# The erased-threshold jump in erratic erase: limits and scaling

## The cell and its three groups

**Student:** A hole on the floating gate moves the threshold by $q/C_{pp}$, where $q$ is the elementary charge and $C_{pp}$ the capacitance between control gate and floating gate. How can a cluster of a few holes in the tunnel oxide move it by much more?

**Lecturer:** Through the current. Let erase mean the removal of electrons from the floating gate of an n-channel EEPROM cell. They cross a window of area $A$ and oxide thickness $t_{ox}$ to an electrode held at $V_E$ for a time $t$. The other terminals are grounded and all capacitances are constant. If the floating gate has charge $Q$, total capacitance $C_T$ and capacitance $C_E$ to that electrode, the oxide field and the threshold are

$$F=\frac{1}{t_{ox}}\left(V_E-\frac{Q+C_EV_E}{C_T}\right),\qquad V_T=V_{T0}-\frac{Q}{C_{pp}},$$

with $V_{T0}$ the threshold at $Q=0$. Hence $dV_T=(C_Tt_{ox}/C_{pp})\,dF$: the threshold falls with the field.

The window carries the Fowler–Nordheim current $dQ/dt=AaF^2e^{-B/F}$, with constant prefactor $a$ and slope $B$. In our first model the cluster multiplies this whole-cell current by a constant $M>1$, and its own charge is left out of $Q$. Then

$$\frac{dF}{dt}=-M\,\frac{Aa}{C_Tt_{ox}}\,F^2e^{-B/F}.\tag{1}$$

Every pulse starts at the same field $F_0$. The cluster is present or absent for a whole pulse but may switch between cycles, which makes the erase erratic. The jump $\Delta V$ is the amount by which the threshold ends lower with the cluster than without it.

**Student:** That leaves nine parameters: $A$, $a$, $B$, $t_{ox}$, $C_T$, $C_{pp}$, $F_0$, $t$ and $M$. Compared with what is any of them large?

**Lecturer:** Since $a$ is a current per voltage squared, we can form a rate and a voltage,

$$\kappa=\frac{AaB}{C_Tt_{ox}},\qquad V_*=\frac{C_Tt_{ox}B}{C_{pp}}.$$

With $u=B/F$, equation (1) becomes $du/dt=M\kappa e^{-u}$, so

$$e^{u}=e^{u_0}+M\kappa t,\qquad u_0=B/F_0.\tag{2}$$

Define $t_0=e^{u_0}/\kappa$ and $\tau=t/t_0$. The normal cell ends at $F_1=B/u_1$ and the cell with the cluster at $F_M=B/u_M$, where

$$u_1=u_0+\ln(1+\tau),\qquad u_M=u_1+L,\qquad L=\ln\frac{1+M\tau}{1+\tau}.\tag{3}$$

The jump is therefore

$$\Delta V=V_*\left(\frac1{u_1}-\frac1{u_M}\right)=\frac{V_*L}{u_1(u_1+L)}.\tag{4}$$

So $\Delta V/V_*$ depends on three pure numbers: $u_0$, $\tau$ and $M$. For example, thin the oxide while scaling every capacitance as $1/t_{ox}$ and holding $A$, $F_0$, $t$ and $M$ fixed. The three numbers stay the same, and the jump is proportional to $t_{ox}$.

**Student:** How large are these scales for a tunnel window?

**Lecturer:** Take a model cell with the assumed values $A=$ 0.25 µm², $t_{ox}=$ 8 nm, $C_T=$ 5 fF, $C_{pp}=$ 3.5 fF, $a=$ 10⁻⁶ A/V² and $B=$ 250 MV/cm. All our numbers belong to this model. Erase it from $F_0=$ 13 MV/cm for $t=$ 1 ms.

Then $V_*=$ 286 V, $u_0=$ 19.2 and $t_0=$ 1.44 µs, so $\tau=$ 695. The normal pulse ends at $u_1=$ 25.8, or $F_1=$ 9.70 MV/cm, having lowered the threshold by 3.77 V.

## Pulse length and starting field

**Student:** Equation (2) remembers $F_0$. I don't see how the jump could be written in terms of the final field and $M$ without it.

**Lecturer:** That takes a long pulse, $\tau\gg1$. There $L\to\ln M$, so $B/F_M=B/F_1+\ln M$, and

$$F_M=\frac{F_1}{1+(F_1/B)\ln M},\qquad \Delta V_\infty=\frac{C_Tt_{ox}}{C_{pp}}(F_1-F_M)=\frac{V_*\ln M}{u_1(u_1+\ln M)}.\tag{5}$$

For the leading correction, expand $L=\ln M-(1-1/M)/\tau+O(\tau^{-2})$. At fixed $u_1$, equation (4) gives $\partial\ln\Delta V/\partial L=u_1/[L(u_1+L)]$, and so

$$\Delta V=\Delta V_\infty\left[1-\frac{1-1/M}{\ln M}\,\frac{u_1}{u_1+\ln M}\,\frac1\tau+O(\tau^{-2})\right].\tag{6}$$

Because $L<\ln M$, equation (5) overestimates the jump. Because $1-1/M<\ln M$, the relative correction in (6) is smaller than $1/\tau$, which is 0.144 percent for our pulse.

**Student:** But I could raise $V_E$. A higher starting field must leave more room for a jump.

**Lecturer:** Rewrite (3) as $u_1=\ln(\kappa t)+\ln(1+1/\tau)$. For a long pulse the starting field contributes a term of about $1/\tau$, and raising $F_0$ makes that term smaller still. Both thresholds move down with $V_E$, while their difference tends to a value independent of it. Since $\tau=\kappa t\,e^{-B/F_0}$, the crossover $\tau=1$ lies at $F_0=B/\ln(\kappa t)$, here 9.70 MV/cm. Lower the starting field well below that, and the same pulse counts as short.

**Student:** In a short pulse the field hardly changes. The extra charge should then be proportional to $M-1$, with no logarithm.

**Lecturer:** It is, when $M\tau\ll1$. Use

$$\frac1{u_0}-\frac1{u_0+\ln(1+s)}=\frac{s}{u_0^2}\left[1-\left(\frac{1}{2}+\frac1{u_0}\right)s+\dots\right]$$

at $s=M\tau$ and at $s=\tau$, and subtract:

$$\Delta V=\frac{V_*}{u_0^2}(M-1)\tau\left[1-(M+1)\left(\frac{1}{2}+\frac1{u_0}\right)\tau+\dots\right].\tag{7}$$

The leading term equals $(M-1)I_0t/C_{pp}$, where $I_0=AaF_0^2e^{-B/F_0}$ is the normal initial current. The correction comes from the falling field.

For large $M$ there is a third regime, $1/M\ll\tau\ll1$, in which

$$L=\ln(M\tau)+\frac1{M\tau}-\tau+\dots$$

The cell with the cluster is already erasing logarithmically in time, while the normal cell is still in its linear stage. The two crossovers are thus at $t=t_0/M$ and $t=t_0$.

**Student:** Now your limits disagree. Equation (7) grows with time, but (5) shrinks, because $u_1$ grows.

**Lecturer:** Both hold, so there is a maximum between them. For $\ln(\kappa t)\gg\ln M$, equation (5) tends to zero as

$$\Delta V_\infty\approx\frac{V_*\ln M}{\ln^2(\kappa t)}\left[1-\frac{\ln M}{\ln(\kappa t)}\right].$$

Setting the $\tau$ derivative of (4) to zero gives

$$1+\frac{M-1}{1+M\tau}=\left(1+\frac{L}{u_1}\right)^2.\tag{8}$$

As $M\to1$ we have $L\approx(M-1)\tau/(1+\tau)$, and (8) reduces to $\tau=u_1/2$, whose solution in our cell is $\tau=$ 10.9. For $M=$ 10, equation (8) gives $\tau=$ 4.14, a pulse of 5.95 µs. The jump there is 1.26 V, against 0.909 V for our full pulse.

The maximum lies beyond $t_0=$ 1.44 µs for each of the multipliers $M=$ 2, 10 and 100, and it comes earlier and stands higher the larger $M$ is. The curves show equation (4) against pulse length for our cell, with the starting field held at $F_0=$ 13 MV/cm. A larger multiplier also starts the rise sooner, while past the maximum all three jumps decline only slowly as $u_1$ grows.

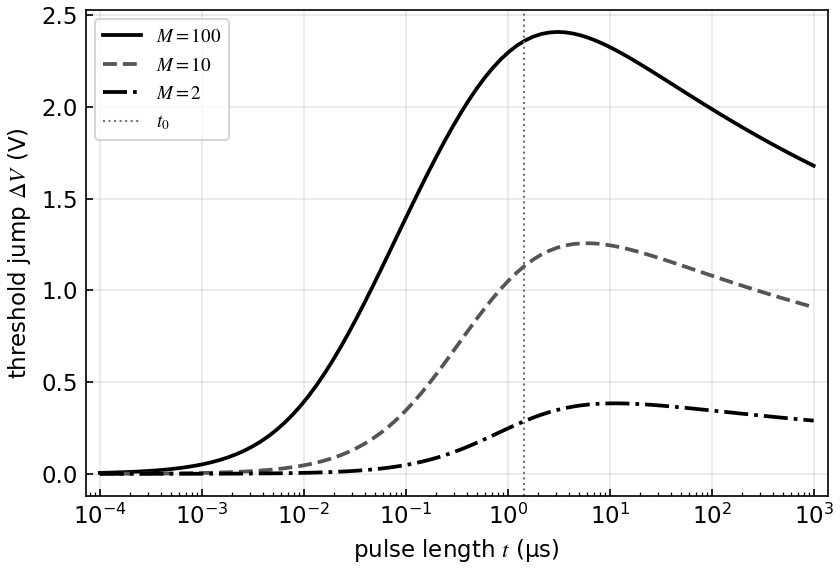

## The multiplier

**Student:** Stay with the long pulse. If the current is a hundred times larger, why isn't the jump about a hundred times larger than for a doubled current?

**Lecturer:** In (2), $M$ and $t$ appear as a product. The cluster acts as a pulse $M$ times longer, and $u$ grows as the logarithm of the time. The voltage scale of the jump is

$$S=\frac{V_*}{u_1^2}=\frac{C_Tt_{ox}F_1^2}{C_{pp}B},$$

here 0.430 V. Equation (5) reads $\Delta V_\infty=S\ln M/(1+\ln M/u_1)$, which has three regimes when $u_1\gg1$. For $M-1\ll1$,

$$\Delta V_\infty=S(M-1)\left[1-\left(\frac{1}{2}+\frac1{u_1}\right)(M-1)+\dots\right].$$

This linear law gives way, at $M-1$ of order one, to the logarithmic law, valid for $\ln M\ll u_1$:

$$\Delta V_\infty=S\ln M\left[1-\frac{\ln M}{u_1}+\dots\right].$$

Its leading term adds 0.990 V per decade of $M$. Finally, for $\ln M\gg u_1$,

$$\Delta V_\infty=\frac{C_Tt_{ox}F_1}{C_{pp}}\left[1-\frac{u_1}{\ln M}+\dots\right].$$

The ceiling, 11.1 V, corresponds to $F_M=0$. The crossover to it is at $\ln M=u_1$, or $M=$ 1.56 × 10¹¹, where $F_M=F_1/2$ and the jump is half the ceiling. For smaller multipliers our cell gives:

| $M$ | $F_M$ from (5), MV/cm | $\Delta V$ from (4), V | $\Delta V_\infty$ from (5), V | $S\ln M$, V |
|---|---|---|---|---|
| 1.1 | 9.66 | 0.04078 | 0.04083 | 0.04099 |
| 2 | 9.44 | 0.2900 | 0.2903 | 0.2981 |
| 10 | 8.90 | 0.9085 | 0.9090 | 0.9902 |
| 100 | 8.23 | 1.680 | 1.680 | 1.980 |

## One cluster in a large window

**Student:** I distrust the constant $M$. Suppose the cluster covers a tiny part of the window and acts by thinning the barrier there. Then it changes the exponent, and $M$ must depend on the field.

**Lecturer:** Then take a second model. The window current is unchanged, and the cluster opens a parallel channel with the same prefactor $a$, an assumed slope $B/2$ and an assumed effective area $A_c=$ 10 nm². With $f=A_c/A$, here 4.00 × 10⁻⁵, the multiplier is

$$M(u)=1+m,\qquad m=fe^{u/2}.$$

The equation $du/dt=\kappa(1+m)e^{-u}$ still separates. Using $e^u=m^2/f^2$,

$$h(m)-h(m_0)=\frac{w^2}{2},\qquad h(m)=m-\ln(1+m),\qquad w=f\sqrt{\kappa t},\tag{9}$$

where $m_0$ is the initial value and $m$ now denotes the final one. Since $h'(m)\le m$, we have $h(m_0)\le m_0^2/2=w^2/(2\tau)$, so for a long pulse we drop $h(m_0)$.

In that limit $e^{u_1}=\kappa t$, and $w$ is the ratio of cluster current to window current at the normal final field. Call the final value of $u$ with the cluster $u_c$. Equation (5) then holds with $M$ replaced by

$$M_{\rm eff}=e^{u_c-u_1}=\frac{m^2}{w^2},\qquad h(m)=\frac{w^2}{2}.\tag{10}$$

**Student:** Why not simply use $1+w$, the multiplier at $F_1$?

**Lecturer:** Test it in both limits. For $w\ll1$, the expansion $h=m^2/2-m^3/3+\dots$ gives $m=w+w^2/3+\dots$, and

$$M_{\rm eff}=1+\frac{2}{3}w+O(w^2).$$

This is below $1+w$, because the multiplier was smaller earlier in the pulse. For $w\gg1$, iterating $m=w^2/2+\ln(1+m)$ gives

$$M_{\rm eff}=\frac{w^2}{4}\left[1+\frac{4\ln(w^2/2)}{w^2}+\dots\right].$$

This is above $1+w$, because the field falls past $F_1$ and the multiplier keeps rising. The crossover between the two forms lies at $w$ of order one.

Our window has $w=$ 15.8, so $M_{\rm eff}=$ 67.5, the final field is 8.34 MV/cm and the jump is 1.56 V. Your substitution would give 1.09 V. One elementary charge on the floating gate is worth 45.8 µV, so the cluster has let 3.4 × 10⁴ extra electrons leave.

**Student:** Then the window area matters after all, although $V_*$ and $\kappa$ contain it in ratios.

**Lecturer:** It enters through $f$. Scale all capacitances with $A$ at fixed $t_{ox}$, $F_0$, $t$ and $A_c$. Then $\kappa$, $V_*$ and $u_1$ stay fixed, and

$$w=\frac{A_\times}{A},\qquad A_\times=A_c\sqrt{\kappa t},$$

with a crossover area $A_\times=$ 3.95 µm². For $A\gg A_\times$ the jump is $\tfrac{2}{3}SA_\times/A$ to leading order. For $A\ll A_\times$ it follows (5) with $M_{\rm eff}\approx(A_\times/A)^2/4$. Solving (10) gives:

| $A$, µm² | $w$ | $M_{\rm eff}$ | Jump, V |
|---|---|---|---|
| 25 | 0.158 | 1.11 | 0.0446 |
| 2.5 | 1.58 | 2.51 | 0.382 |
| 0.25 | 15.8 | 67.5 | 1.56 |
| 0.025 | 158 | 6260 | 2.81 |

Shrinking the window does not bring this model to the crossover $\ln M_{\rm eff}=u_1$. For large $w$ we have $M_{\rm eff}\approx f^2e^{u_1}/4$, which stays below $e^{u_1}$ for a channel no larger than the window, $f\le1$.

**Student:** If I fit a constant $M$ to one jump, the two models agree by construction. What distinguishes them?

**Lecturer:** A change of pulse length. With constant $M$, both $u_1$ and $u_M$ rise by one for each unit of $\ln t$ in a long pulse, and the jump shrinks. With the half-slope channel at $w\gg1$, we have $u_c\approx\ln[(f\kappa t/2)^2]$, which rises by two. Therefore

$$\frac{d\,\Delta V}{d\ln t}\approx V_*\left(\frac{2}{u_c^2}-\frac1{u_1^2}\right),$$

which is positive while $u_c<\sqrt2\,u_1$. Our cell has $u_c/u_1=$ 1.16 and meets that condition. Lengthen the pulse from 1 ms to 10 ms. With $M$ held at 67.5, the jump falls from 1.56 V to 1.33 V; with the half-slope channel it rises to 1.90 V.